# Adsorbate conservation on a moving plating surface

A concave silver surface in a via carries an adsorbed catalyst derived from selenocyanate. As silver is deposited, the surface moves into the electrolyte and its area changes. Two patches of surface suffice to follow the coverage in closed form: the cylindrical wall of the via and a hemispherical bottom.

## Premises and conventions

- The coverage $\theta$ is the number of adsorbates divided by the number of surface sites. The site density $\Gamma$, in sites per area, is constant.
- The unit normal $\mathbf n$ points from the metal into the electrolyte. The surface moves along $\mathbf n$ with speed $V>0$.
- A principal curvature is positive when its centre of curvature lies on the electrolyte side. $K=\kappa_1+\kappa_2$ is the sum of the two principal curvatures. A cylindrical via wall of radius $r$ has $K=1/r$, and a hemispherical bottom of radius $r$ has $K=2/r$.
- The adsorbate floats: it stays on the surface during growth, none is incorporated into the metal, and none diffuses laterally.
- $J$ is the net adsorption flux, adsorption minus desorption, in adsorbates per area and time. $S=J/\Gamma$ is the corresponding coverage rate.
- The derivative $d/dt$ follows a surface point along its normal trajectory, that is, a point with velocity $V\mathbf n$.

The statement to be shown is

$$\frac{d\theta}{dt}=KV\theta+S. \tag{1}$$

## The two-patch model

The via has a vertical cylindrical wall of radius $r$ and height $H$. A hemisphere of the same radius closes it below. Both patches grow with the same constant speed $V$, and $S$ is constant and equal on both. Each patch starts with the uniform coverage $\theta_0$.

The wall moves horizontally towards the axis. The hemisphere moves towards its centre, which lies on the axis at the height of the junction. Both patches therefore keep the common radius

$$r(t)=r_0-Vt,\qquad 0\le Vt<r_0 .$$

At the junction both normals are horizontal, so the two patches stay joined and no adsorbate crosses from one to the other. The top edge of the wall also moves horizontally, so $H$ is constant. The catalyst is thus described by two numbers, one count for each patch.

Let $d=1$ denote the wall and $d=2$ the bottom. Their areas are

$$A_1=2\pi H r,\qquad A_2=2\pi r^2 .$$

Both are proportional to $r^d$, and both patches have $K=d/r$. The count on a patch is $N_d=\Gamma\theta_dA_d$. Since adsorbates enter or leave through net adsorption alone,

$$\frac{dN_d}{dt}=\Gamma S A_d . \tag{2}$$

Division by the constant factors leaves

$$\frac{d}{dt}\left(\theta_d r^d\right)=S r^d .$$

Integration from $0$ to $t$, with $dt=-dr/V$, gives the closed form

$$\theta_d(t)=\frac{1}{r^d}\left[\theta_0r_0^d+\frac{S\left(r_0^{d+1}-r^{d+1}\right)}{(d+1)V}\right]. \tag{3}$$

To compare the model with (1), carry out the derivative of the product $\theta_dr^d$ and use $dr/dt=-V$:

$$r^d\frac{d\theta_d}{dt}-d\,V r^{d-1}\theta_d=S r^d
\quad\Longrightarrow\quad
\frac{d\theta_d}{dt}=\frac{d}{r}V\theta_d+S .$$

The factor $d/r$ is the curvature sum $K$ of the patch. Both patches obey (1) at every instant before closure, with no expansion in small thickness.

## Numbers for one via

Take a via with $r_0$ = 50 nm and $H$ = 200 nm. The other parameters belong to the model and are assumed:

- growth speed $V$ = 0.5 nm/s
- initial coverage $\theta_0$ = 0.05
- net adsorption $S$ = 0.0002 s⁻¹
- site density $\Gamma$ = 10 nm⁻²

The numerical results below are therefore results of the model. A flat surface, with $K=0$ and coverage $\theta_0+St$, serves as the reference.

| Time (s) | Radius (nm) | Flat surface | Via wall | Via bottom |
|---:|---:|---:|---:|---:|
| 0 | 50 | 0.05 | 0.05 | 0.05 |
| 20 | 40 | 0.0540 | 0.0670 | 0.0832 |
| 40 | 30 | 0.0580 | 0.0940 | 0.153 |
| 60 | 20 | 0.0620 | 0.146 | 0.3515 |

At the last time the coverage is highest on the bottom, lower on the wall and lowest on the flat surface. All three surfaces received the same adsorption per site and per time. The difference comes from the loss of area.

The plot below shows the three coverages against time, for $r_0$ = 50 nm, $V$ = 0.5 nm/s, $\theta_0$ = 0.05 and $S$ = 0.0002 s⁻¹. The flat surface gains coverage at a constant rate, while the curves for the wall and the bottom steepen as the radius shrinks, most strongly on the bottom.

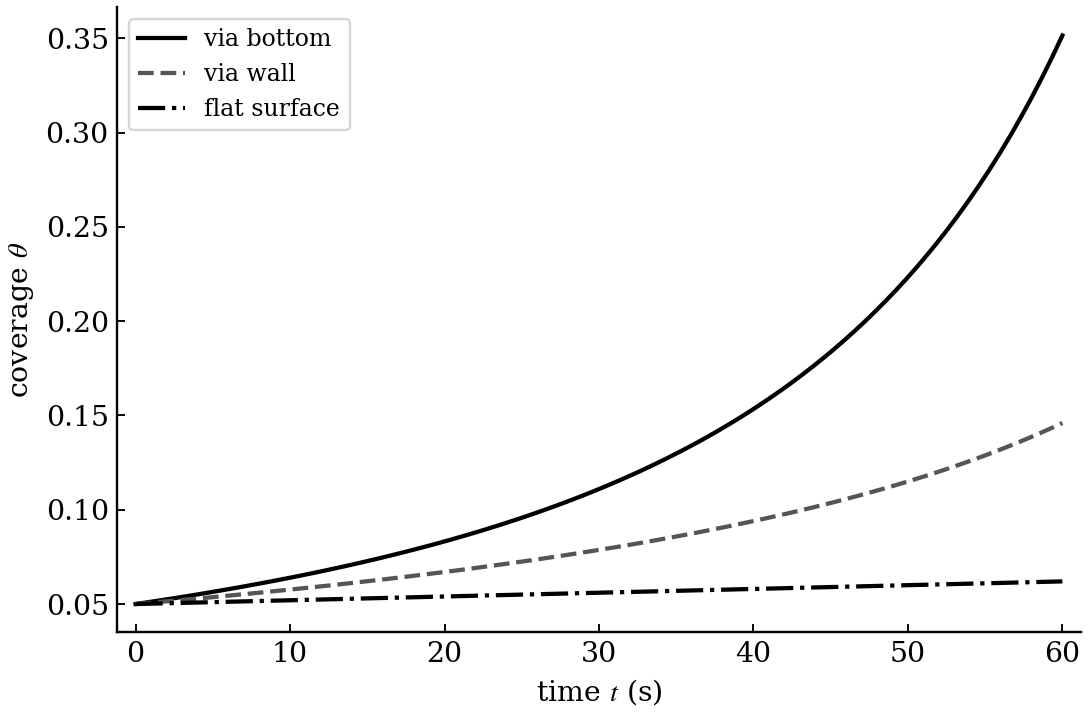

The counts on the bottom show this directly. Its number of sites falls from 1.57 × 10⁵ to 2.51 × 10⁴, while its number of adsorbates goes from 7850 to 8830. The increase in adsorbates is the time integral of (2). The larger coverage is the new count divided by the smaller number of sites.

At 60 s the two terms of (1) on the bottom are

- $KV\theta$ = 0.0176 s⁻¹
- $S$ = 0.0002 s⁻¹

The curvature term is 87.9 times the adsorption term. On the wall at the same time, $KV\theta$ is 0.00365 s⁻¹.

For $S=0$, equation (3) reduces to $\theta_d=\theta_0(r_0/r)^d$. The ratio of bottom to wall coverage is then $r_0/r$, which is 2.50 at the last radius. With the adsorption assumed above, the ratio is 2.41.

## The general statement

The model has uniform curvature and uniform speed on each patch. Neither is needed for (1).

Label the normal trajectories by two coordinates $p$ and $q$, so that the surface is $\mathbf x(p,q,t)$ and $\partial_t\mathbf x=V\mathbf n$. The speed $V$ may depend on $p$, $q$ and $t$. The surface is smooth, and trajectories do not meet during the time considered.

At one chosen point and instant, choose the labels so that $\mathbf x_p$ and $\mathbf x_q$ are orthogonal unit vectors along the principal directions. With the stated sign convention,

$$\mathbf n_p=-\kappa_1\mathbf x_p,\qquad \mathbf n_q=-\kappa_2\mathbf x_q .$$

The edge vectors of a small surface element then change as

$$\partial_t\mathbf x_p=V_p\mathbf n-V\kappa_1\mathbf x_p,\qquad
\partial_t\mathbf x_q=V_q\mathbf n-V\kappa_2\mathbf x_q .$$

The terms with $V_p$ and $V_q$ tilt the element. They are perpendicular to both edge vectors, so they change neither the edge lengths nor the angle between the edges to first order in time. The edge lengths change at the relative rates $-\kappa_1V$ and $-\kappa_2V$. The area $\delta A$ of the element therefore obeys

$$\frac{d(\delta A)}{dt}=-KV\,\delta A . \tag{4}$$

The element carries $\Gamma\theta\,\delta A$ adsorbates. Conservation reads

$$\frac{d}{dt}\left(\Gamma\theta\,\delta A\right)=J\,\delta A .$$

Insert (4) and divide by $\Gamma\,\delta A$:

$$\frac{d\theta}{dt}-KV\theta=\frac{J}{\Gamma}=S .$$

This is (1), now for a smooth surface whose curvature and growth speed vary from point to point.

## Comparing the two solutions

Along one trajectory, (1) is a linear equation when $K$, $V$ and $S$ are known functions of time. Its solution is

$$\theta(t)=\theta_0e^{G(0,t)}+\int_0^tS(s)\,e^{G(s,t)}\,ds,\qquad
G(s,t)=\int_s^tK(t')V(t')\,dt' . \tag{5}$$

The first term is the initial coverage, concentrated by the whole loss of area. The second adds the coverage adsorbed at each time $s$, concentrated by the loss of area after $s$.

In the two-patch model, $KV=dV/(r_0-Vt)$. Hence

$$G(s,t)=d\ln\frac{r(s)}{r(t)},\qquad e^{G(s,t)}=\left[\frac{r(s)}{r(t)}\right]^d .$$

Substitution into (5) and integration over $s$ reproduce (3). Numerical integration of (5) for the via above gives the same final coverages as (3): 0.146 on the wall and 0.3515 on the bottom.

## When the catalyst sets the growth speed

Equation (1) also holds when $V$ depends on $\theta$, because (4) uses the instantaneous speed. Consider the wall alone, with $S=0$ and the assumed rate law

$$V=v_0+v_1\theta .$$

The assumed coefficients are $v_0$ = 0.1 nm/s and $v_1$ = 4 nm/s. Conservation gives $\theta=\theta_0r_0/r$ whatever the speed. The radius therefore obeys

$$\frac{dr}{dt}=-v_0\frac{r+b}{r},\qquad b=\frac{v_1\theta_0r_0}{v_0} .$$

Separation of variables gives the time needed to reach radius $r$:

$$t=\frac{1}{v_0}\left[r_0-r-b\ln\frac{r_0+b}{r+b}\right]. \tag{6}$$

For the model, $b$ is 100 nm. The wall reaches a radius of 20 nm after 76.9 s. At its initial speed throughout, it would need 100 s. The coverage at that radius is 0.125, and the speed has risen from 0.300 to 0.600 nm/s. Loss of area raises the coverage, the coverage raises the speed, and the faster motion removes area sooner.

## Two exercises

**1. Convex surface.** A silver cylinder grows outward from the radius 50 nm at the constant speed 0.5 nm/s, with $S=0$ and initial coverage 0.05. Find its coverage after 60 s.

*Solution.* The centre of curvature lies in the metal, so $K=-1/r$ and $r=r_0+Vt$. Equation (1) gives $\theta=\theta_0r_0/(r_0+Vt)$. The coverage falls to 0.0312. The same law that concentrates the catalyst in a via dilutes it on a convex deposit.

**2. Full coverage.** For the two-patch via with $S=0$, find the radius at which each patch reaches $\theta=1$.

*Solution.* Setting $\theta_0(r_0/r)^d=1$ gives $r=r_0\theta_0^{1/d}$. The wall is full at 2.50 nm and the bottom at 11.2 nm. If $\theta$ cannot exceed one, further shrinkage of a full patch requires adsorbate to leave it. With net desorption excluded by $S=0$, the floating premise then ends at this radius.

## Result

For an adsorbate that floats without incorporation or lateral diffusion, on a smooth surface with constant site density,

$$\frac{d\theta}{dt}=KV\theta+S$$

along normal trajectories. $K$ is positive for a concave deposit, and $S$ is the net adsorption flux divided by the site density.